An implant leaves silicon with clusters that slowly release extra interstitial atoms. Until this stock has escaped to the surface, after a time $\tau$, dopants diffuse far faster than usual. Ilse and Tevita are looking at a model of this transient for a dopant resembling indium. The profile starts with a width $\sigma$ of 28 nm and is heated instantly to a constant temperature.

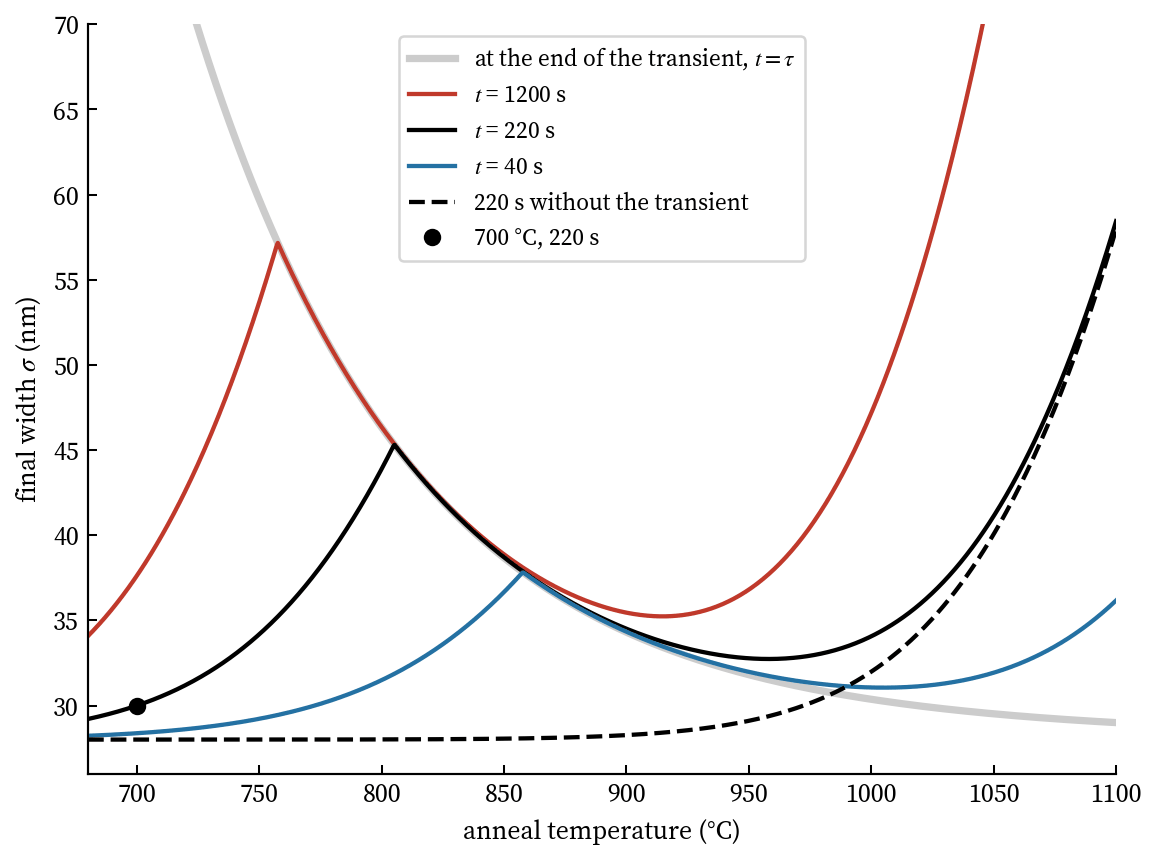

**Ilse:** Follow the black curve down from its peak. Hotter anneals broaden the profile less, so the dopants must be moving more slowly there.

**Tevita:** I think they moved faster, but stopped early. That slope shows a completed total, not a speed.

**Ilse:** How could final widths tell those apart?

**Tevita:** Compare two anneal times. Under steady diffusion, $\sigma^2-28^2$ grows in proportion to time. Try it at 700 °C, with black and red.

**Ilse:** Black is at 30 nm, which gives 116 nm². Red is near 37.5 nm, so about 622. The ratio is 5.4, and the times differ by a factor of 5.5. Still running, then.

**Tevita:** Now do the same at 830 °C.

**Ilse:** Red lies on top of black. Nearly a thousand extra seconds added nothing I can see. All right, the fast motion was already over. But why does the total shrink with heat, if the stock of interstitials is the same?

**Tevita:** Two rates compete. During the transient, dopant diffusion rises with an activation energy of about 2.1 eV, but the interstitials' escape rises with about 3.4 eV. Heating makes the dopants quicker and cuts their time even more.

**Ilse:** So the grey curve is how far the whole stock can take them, and each coloured or black curve joins it once the anneal is long enough to use that stock up.

**Tevita:** Yes, and the joint is a sharp peak, where the anneal time equals $\tau$. Where does the transient last 40 s?

**Ilse:** Straight below the blue peak. I can read it off the temperature axis.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
